# Weyl expansion of the level count and the size shift of the Fermi level

## 1. Conventions and result

- An electron of isotropic effective mass $m$ moves freely in a connected domain with a smooth boundary. The wave function vanishes on the wall (hard wall).
- Levels are labelled by $k$, with $-\Delta\psi=k^2\psi$ and $E=\hbar^2k^2/2m$ measured from the band bottom.
- $N(k)$ counts the states per spin with wavevector below $k$. It is a staircase.
- $\kappa_i$ are the principal curvatures of the wall, positive for a sphere or disc seen from inside. Their total is
$$\mathcal K=\int\sum_i\kappa_i\,dS .$$
- In three dimensions the domain has volume $V$ and surface $S$. In two it has area $A$ and perimeter $L$.

The smooth count $\bar N(k)$ is defined through the heat trace
$$\Theta(t)=\sum_n e^{-k_n^2t}=\int_0^\infty e^{-k^2t}\,dN(k),$$
where $t$ has the dimension of length squared. $\bar N$ is the sum of powers $c_pk^p$ with $p\ge0$ that reproduces the small-$t$ expansion of $\Theta$ down to the constant term. The dictionary is
$$c_pk^p\;\longleftrightarrow\;c_p\,\Gamma\!\left(1+\tfrac p2\right)t^{-p/2}. \qquad (1)$$
A constant $c_0$ stands for a step of that height at $k=0$.

**Result, three dimensions**, through the term linear in $k$:
$$\bar N(k)=\frac{Vk^3}{6\pi^2}-\frac{Sk^2}{16\pi}+\frac{\mathcal K k}{12\pi^2}. \qquad (2)$$

**Result, two dimensions**, through the constant term:
$$\bar N(k)=\frac{Ak^2}{4\pi}-\frac{Lk}{4\pi}+\frac{\mathcal K}{12\pi}. \qquad (3)$$

For a sphere of radius $R$, $\mathcal K=(2/R)\,4\pi R^2=8\pi R$. For a disc, $\mathcal K=2\pi$. Hence
$$\bar N_{\rm sphere}=\frac{2(kR)^3}{9\pi}-\frac{(kR)^2}{4}+\frac{2kR}{3\pi},\qquad
\bar N_{\rm disc}=\frac{(kR)^2}{4}-\frac{kR}{2}+\frac16 .$$

**Fermi level.** At fixed density the leading rise of the Fermi wavevector is $\frac{\pi}{8}\frac{S}{V}$ in three dimensions and $\frac12\frac{L}{A}$ in two. Section 4 derives both from (2) and (3).

## 2. First derivation: heat flow near a curved wall

The method works with the diagonal of the heat kernel $e^{t\Delta}$, point by point. Let $d$ be the dimension. In this section $V$ and $S$ also stand for $A$ and $L$ when $d=2$.

### Coordinates at the wall

Let $x$ be the depth below the wall. The volume element is $J\,dx\,dS$ with
$$J=\prod_i(1-\kappa_ix)=1-x\sum_i\kappa_i+O(\kappa^2).$$
Put $\psi=J^{-1/2}\phi$, so that $\phi$ is normalised with the flat measure $dx\,dS$. The normal part of the Laplacian becomes
$$J^{1/2}\left(J^{-1}\partial_xJ\partial_x\right)J^{-1/2}=\partial_x^2-\frac{(J^{1/2})''}{J^{1/2}} .$$
To first order $J^{1/2}$ is linear in $x$, so the last term is of second order in curvature.

A tangential length at depth $x$ is shorter by the factor $1-\kappa_ix$, which turns $\partial_i^2$ into $(1+2\kappa_ix)\partial_i^2$. Derivatives of $\kappa_i$ along the wall have the dimension of $\kappa^2$ and count as second order. Through first order,
$$\Delta\to\Delta_0+U,\qquad \Delta_0=\partial_x^2+\sum_i\partial_i^2,\qquad U=2x\sum_i\kappa_i\partial_i^2. \qquad (4)$$

### Flat wall

The image construction gives the normal kernel
$$g_t(x,x')=\frac{e^{-(x-x')^2/4t}-e^{-(x+x')^2/4t}}{\sqrt{4\pi t}},\qquad g_t(x,x)=\frac{1-e^{-x^2/t}}{\sqrt{4\pi t}} .$$
Choose a depth $X$ with $\sqrt t\ll X\ll1/|\kappa_i|$. Per unit wall area, the layer $0<x<X$ contributes
$$\frac{1}{(4\pi t)^{d/2}}\left(X-\frac{\sqrt{\pi t}}2\right), \qquad (5)$$
up to terms exponentially small in $X^2/t$.

### First order in curvature

Duhamel's formula gives
$$e^{t(\Delta_0+U)}=e^{t\Delta_0}+\int_0^tds\;e^{(t-s)\Delta_0}\,U\,e^{s\Delta_0}+\dots$$
The tangential factors combine to the full time $t$. On the diagonal,
$$\partial_i^2e^{t\sum_j\partial_j^2}\;\to\;-\frac1{2t}\,(4\pi t)^{-(d-1)/2},$$
because $\int\frac{dq}{2\pi}(-q^2)e^{-q^2t}=-\frac{1}{2t}\frac{1}{\sqrt{4\pi t}}$.

The first-order contribution of the layer is therefore
$$-\sum_i\kappa_i\,(4\pi t)^{-(d-1)/2}M,\qquad M=\int_0^Xdx\int_0^\infty dx'\,x'\,w(x,x'), \qquad (6)$$
$$w(x,x')=\frac1t\int_0^tds\;g_{t-s}(x,x')\,g_s(x',x).$$

The integral over $x'$ runs past $X$, because heat starting inside the layer can visit points outside it. Two properties of $w$ settle this.

- $w$ is symmetric in its arguments, by $s\to t-s$.
- $\int_0^\infty dx\,w(x,x')=g_t(x',x')$, by the semigroup rule.

They give
$$M=\int_0^Xdx'\,x'g_t(x',x')+\int_0^Xdx\int_X^\infty dx'\,(x'-x)\,w(x,x'). \qquad (7)$$

**First integral.** Since $\int_0^\infty x\,e^{-x^2/t}dx=t/2$, it equals $(4\pi t)^{-1/2}(X^2/2-t/2)$.

**Second integral.** Near $x=X$ the image terms are exponentially small. Set $u=x'-x$. Pairs of separation $u$ that straddle $X$ occupy a length $u$, so the integrand acquires the factor $u^2$:
$$\int_0^\infty du\,u^2\,\frac{e^{-u^2/4s-u^2/4(t-s)}}{4\pi\sqrt{s(t-s)}}=\frac{1}{\sqrt{4\pi t}}\,\frac{s(t-s)}t .$$
The average of $s(t-s)/t$ over $0<s<t$ is $t/6$. Altogether
$$M=\frac1{\sqrt{4\pi t}}\left(\frac{X^2}2-\frac t2+\frac t6\right)=\frac1{\sqrt{4\pi t}}\left(\frac{X^2}2-\frac t3\right). \qquad (8)$$

### Assembly

Add (5) and (6). The layer holds, per unit wall area,
$$\frac1{(4\pi t)^{d/2}}\left[\left(X-\frac{X^2}2\sum_i\kappa_i\right)-\frac{\sqrt{\pi t}}2+\frac t3\sum_i\kappa_i\right].$$
The round bracket is the layer's volume per unit wall area, to first order. Points deeper than $X$ have the free diagonal $(4\pi t)^{-d/2}$ up to exponentially small terms, and they supply the rest of the volume. The depth $X$ drops out:
$$\Theta(t)=\frac1{(4\pi t)^{d/2}}\left[V-\frac{\sqrt{\pi t}}2\,S+\frac t3\,\mathcal K+O(t^{3/2})\right]. \qquad (9)$$
The order of the remainder follows from dimensions. Once the volume is removed, $\sqrt t$ is the one length besides those of the wall's shape. A term of second order in curvature, integrated over depth, then carries $t^{3/2}$.

### Back to the count

Apply (1) to (9).

| Term | Three dimensions | Two dimensions |
|---|---|---|
| bulk | $\dfrac{V}{8\pi^{3/2}\,\Gamma(5/2)}=\dfrac V{6\pi^2}$ | $\dfrac A{4\pi\,\Gamma(2)}=\dfrac A{4\pi}$ |
| wall | $-\dfrac S{16\pi\,\Gamma(2)}=-\dfrac S{16\pi}$ | $-\dfrac L{8\sqrt\pi\,\Gamma(3/2)}=-\dfrac L{4\pi}$ |
| curvature | $\dfrac{\mathcal K}{24\pi^{3/2}\,\Gamma(3/2)}=\dfrac{\mathcal K}{12\pi^2}$ | $\dfrac{\mathcal K}{12\pi}$ |

These are the coefficients of (2) and (3). For a smooth planar domain without holes the tangent turns once along the wall, so $\mathcal K=2\pi$ and the constant is $1/6$ whatever the shape.

## 3. Second derivation: sums over angular momentum

The method starts from the separated solutions of the disc and the sphere. It uses neither images nor a wall layer.

### A convergent sum over levels

Let $j=kR$ run over the scaled levels and define
$$W(z)=\sum_{\rm states}\frac1{(j^2+z^2)^2}.$$
The sum converges in two and three dimensions. With $\tau=t/R^2$ it equals $\int_0^\infty\tau e^{-z^2\tau}\,\Theta\,d\tau$. Its large-$z$ expansion thus carries the same coefficients as the small-$t$ expansion of $\Theta$:
$$c_p(kR)^p\;\longleftrightarrow\;c_p\,\Gamma\!\left(1+\tfrac p2\right)\Gamma\!\left(2-\tfrac p2\right)z^{p-4}. \qquad (10)$$
The factors for $p=0,1,2,3$ are $1,\ \pi/4,\ 1,\ 3\pi/4$.

### One angular momentum

The levels of the disc are zeros of $J_\nu$ with $\nu=|m|$ and integer $m$. Those of the sphere are zeros of $J_\nu$ with $\nu=l+\frac12$, each $2\nu$-fold. The product formula
$$I_\nu(z)=\frac{(z/2)^\nu}{\Gamma(\nu+1)}\prod_n\left(1+\frac{z^2}{j_{\nu n}^2}\right)$$
yields, with $w=zI_\nu'/I_\nu$,
$$\sum_n\frac1{j_{\nu n}^2+z^2}=\frac{w-\nu}{2z^2},\qquad
f(\nu)\equiv\sum_n\frac1{(j_{\nu n}^2+z^2)^2}=-\frac1{2z}\frac d{dz}\,\frac{w-\nu}{2z^2}. \qquad (11)$$

Bessel's equation becomes a Riccati equation,
$$z\,\frac{dw}{dz}+w^2=q^2,\qquad q=\sqrt{\nu^2+z^2}.$$
Solve it in falling powers of $q$, with $\nu$ and $z$ of the same order. The growing solution $I_\nu$ has $w\approx+q$. Write $w=q+w_0+w_1+\dots$:
$$w_0=-\frac{z}{2q}\frac{dq}{dz}=-\frac{z^2}{2q^2},\qquad
w_1=-\frac1{2q}\left(z\frac{dw_0}{dz}+w_0^2\right)=\frac{z^2(4\nu^2-z^2)}{8q^5}.$$

Insert the three orders in (11):
$$f_0=\frac{1}{4q(q+\nu)^2},\qquad f_1=-\frac1{4q^4},\qquad f_2=\frac{22\nu^2-3z^2}{32q^7}. \qquad (12)$$
The first follows from
$$f_0=\frac{q-\nu}{2z^4}-\frac1{4z^2q}\quad\text{and}\quad q-\nu=\frac{z^2}{q+\nu}.$$
This form shows that $f_0$ is an even function of $\nu$ minus $\nu/(2z^4)$.

### Disc

The Euler–Maclaurin formula for a function of $|m|$ reads
$$\sum_{m=-\infty}^\infty f(|m|)=2\int_0^\infty f\,d\nu-\frac16f'(0^+)+\frac{f'''(0^+)}{360}-\dots$$
$f_1$ and $f_2$ are even and smooth at $\nu=0$, so their corrections vanish. For $f_0$ the one surviving correction comes from $f_0'(0^+)=-1/(2z^4)$ and equals $1/(12z^4)$.

The integrals are as follows.

- With $\nu=z\sinh\theta$, $\;2\int_0^\infty f_0\,d\nu=\dfrac1{2z^2}\displaystyle\int_0^\infty e^{-2\theta}d\theta=\dfrac1{4z^2}$.
- $2\displaystyle\int_0^\infty f_1\,d\nu=-\dfrac\pi{8z^3}$.
- With $\nu=z\tan\theta$, $\;2\displaystyle\int_0^\infty f_2\,d\nu=\dfrac1{32z^4}\left(22\cdot\dfrac4{15}-3\cdot\dfrac{16}{15}\right)=\dfrac1{12z^4}$.

Therefore
$$W_{\rm disc}=\frac1{4z^2}-\frac\pi{8z^3}+\frac1{6z^4}+O(z^{-5}),$$
and (10) gives $c_2=\frac14$, $c_1=-\frac12$, $c_0=\frac16$.

The constant has two equal parts. One half comes from the discreteness of $m$, the other from the second correction to the radial function.

**Check.** At $z=$ 10 the sum over the Bessel functions themselves gives
$$z^4\left(W-\frac1{4z^2}+\frac\pi{8z^3}\right)\approx$$ 0.17, against $1/6\approx$ 0.17.

### Sphere

Here $\nu$ takes half-integer values, with weight $2\nu$. The midpoint form of the Euler–Maclaurin formula is
$$\sum_{l=0}^\infty h(l+\tfrac12)=\int_0^\infty h\,d\nu+\frac{h'(0)}{24}-\dots,\qquad h=2\nu f,\quad h'(0)=2f(0).$$
With $f_0(0)=1/(4z^3)$ the correction from $f_0$ is $1/(48z^3)$. Those from $f_1$ and $f_2$ start at $z^{-4}$.

The integrals are as follows.

- $\displaystyle\int_0^\infty2\nu f_0\,d\nu=\dfrac1{2z}\int_0^\infty\sinh\theta\,e^{-2\theta}d\theta=\dfrac1{6z}$.
- $\displaystyle\int_0^\infty2\nu f_1\,d\nu=-\dfrac1{4z^2}$.
- $\displaystyle\int_0^\infty2\nu f_2\,d\nu=\dfrac1{32z^3}\left(22\cdot\dfrac4{15}-3\cdot\dfrac25\right)=\dfrac7{48z^3}$.

The sum is
$$W_{\rm sphere}=\frac1{6z}-\frac1{4z^2}+\frac1{6z^3}+O(z^{-4}).$$
Division by the factors in (10) gives $c_3=\frac2{9\pi}$, $c_2=-\frac14$, $c_1=\frac2{3\pi}$.

### Other shapes

Add one premise, locality: each coefficient of $\bar N$ is an integral over the domain or its wall of a local geometric quantity, with a numerical factor that depends on $d$ alone. Dimensions then fix the form. The power $k^d$ goes with the volume and $k^{d-1}$ with the wall area. The power $k^{d-2}$ needs a wall quantity of dimension inverse length that treats the principal directions alike and is smooth in the curvatures, which is $\sum_i\kappa_i$. So
$$\bar N=aVk^d+bSk^{d-1}+e\,\mathcal Kk^{d-2}.$$

- Sphere: $\frac{4\pi}3a=\frac2{9\pi}$, $\;4\pi b=-\frac14$, $\;8\pi e=\frac2{3\pi}$. Hence $a=\frac1{6\pi^2}$, $b=-\frac1{16\pi}$, $e=\frac1{12\pi^2}$.
- Disc: $\pi a=\frac14$, $\;2\pi b=-\frac12$, $\;2\pi e=\frac16$. Hence $a=\frac1{4\pi}$, $b=-\frac1{4\pi}$, $e=\frac1{12\pi}$.

These are (2) and (3) again.

## 4. Size shift of the Fermi level

**Convention.** The density $n$ is the electron number divided by the volume, or area, inside the hard wall. Both spins are filled and there is one valley. The Fermi wavevector $k_F$ of the smooth count satisfies $2\bar N(k_F)=nV$ or $2\bar N(k_F)=nA$. The bulk value $k_0$ keeps the first term alone:
$$k_0=(3\pi^2n)^{1/3}\ \text{(three dimensions)},\qquad k_0=(2\pi n)^{1/2}\ \text{(two dimensions)}.$$

**Three dimensions.** Put $k_F=k_0+\delta_1+\delta_2+\dots$ in (2) and order by powers of $1/k_0$. The terms in $k_0^2$ give
$$\frac{V}{2\pi^2}\,\delta_1=\frac S{16\pi}\quad\Rightarrow\quad\boxed{\delta_1=\frac{\pi}{8}\frac{S}{V}}.$$
The terms in $k_0$ give
$$\delta_2=\frac1{k_0}\left(\delta_1^2-\frac16\frac{\mathcal K}{V}\right).$$
For a sphere, $\delta_1=\frac{3\pi}{8}\frac1R$ and $\delta_2=(9\pi^2/64-1)/(k_0R^2)$.

**Two dimensions.** For a domain without holes, (3) is a quadratic equation with the root
$$k_F=\frac12\frac{L}{A}+\sqrt{k_0^2+\frac14\frac{L^2}{A^2}-\frac{2\pi}{3}\frac1A} .$$
The leading shift is $\frac12\frac{L}{A}$. For a disc,
$$k_F=\frac1R+\sqrt{k_0^2+\frac1{3R^2}} .$$

**Energy.** The leading shift of the Fermi level above the band bottom is $\delta E=\hbar^2k_0\delta_1/m$, that is
$$\delta E=\frac{\pi}{8}\frac{\hbar^2k_0S}{mV}\ \text{(three dimensions)},\qquad\delta E=\frac12\frac{\hbar^2k_0L}{mA}\ \text{(two dimensions)}.$$
It is positive because the wall term removes states below any given $k$, so the same density must fill to a higher $k$. At fixed shape and density it scales as $1/R$.

### Two model dots

**Disc.** A dot in a two-dimensional semiconductor channel has radius 7 nm. Its effective mass is assumed to be 0.5 $m_e$ and its sheet density is assumed to be 2 × 10¹³ cm$^{-2}$. It holds 30.8 electrons on average.

**Sphere.** A metal nanocrystal in a memory gate stack has radius 3 nm. Its effective mass is assumed to be 1 $m_e$ and its electron density is assumed to be 5 × 10²² cm$^{-3}$. Both dots are treated as hard-walled.

| Quantity | Disc | Sphere |
|---|---|---|
| $k_0$ (nm$^{-1}$) | 1.12 | 11.4 |
| leading shift $\delta_1$ (nm$^{-1}$) | 0.143 | 0.393 |
| bulk Fermi energy (eV) | 0.0958 | 4.95 |
| leading energy shift (eV) | 0.0244 | 0.341 |
| energy shift from the full three-term count (eV) | 0.0265 | 0.350 |

In both dots the full shift exceeds the leading one. The difference contains the square of $\delta_1$, which the linear formula for $\delta E$ drops, and the curvature term.

The radius $R$ of the disc is varied in the plot of its Fermi level shift, with the effective mass held at 0.5 $m_e$ and the sheet density at 2 × 10¹³ cm$^{-2}$. Both the leading shift, which falls as $1/R$, and the shift from the full three-term count decrease as the disc grows. The full shift lies above the leading one throughout, and the gap between them is widest for the smallest discs.

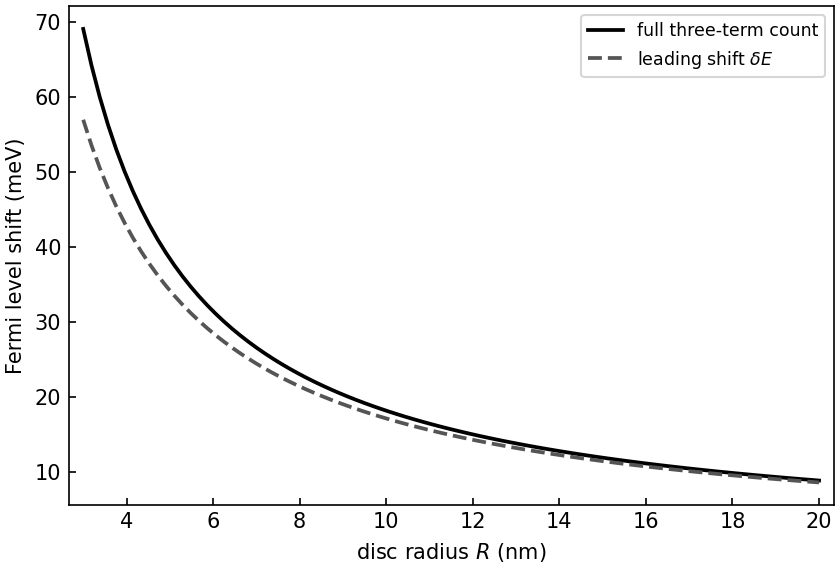

## 5. What each route assumes

**Shared premises.** Both routes assume an isotropic parabolic band, a hard wall and independent electrons. Both yield the smooth count, defined by the heat trace, and leave the steps of $N(k)$ aside.

**First route.**

- The wall is smooth, so that a depth $X$ with $\sqrt t\ll X\ll1/|\kappa_i|$ exists at small $t$.
- The kernel has an expansion in the curvatures, and points deeper than $X$ carry the free kernel up to exponentially small terms.
- The shape is otherwise free. Locality is an outcome of the calculation.

**Second route.**

- The domain is a disc or a sphere, so that the wave equation separates.
- The large-order expansion of $w$ holds uniformly in $\nu/z$, which permits summation term by term.
- The extension to other shapes needs locality as an added premise. The disc and sphere coefficients do not.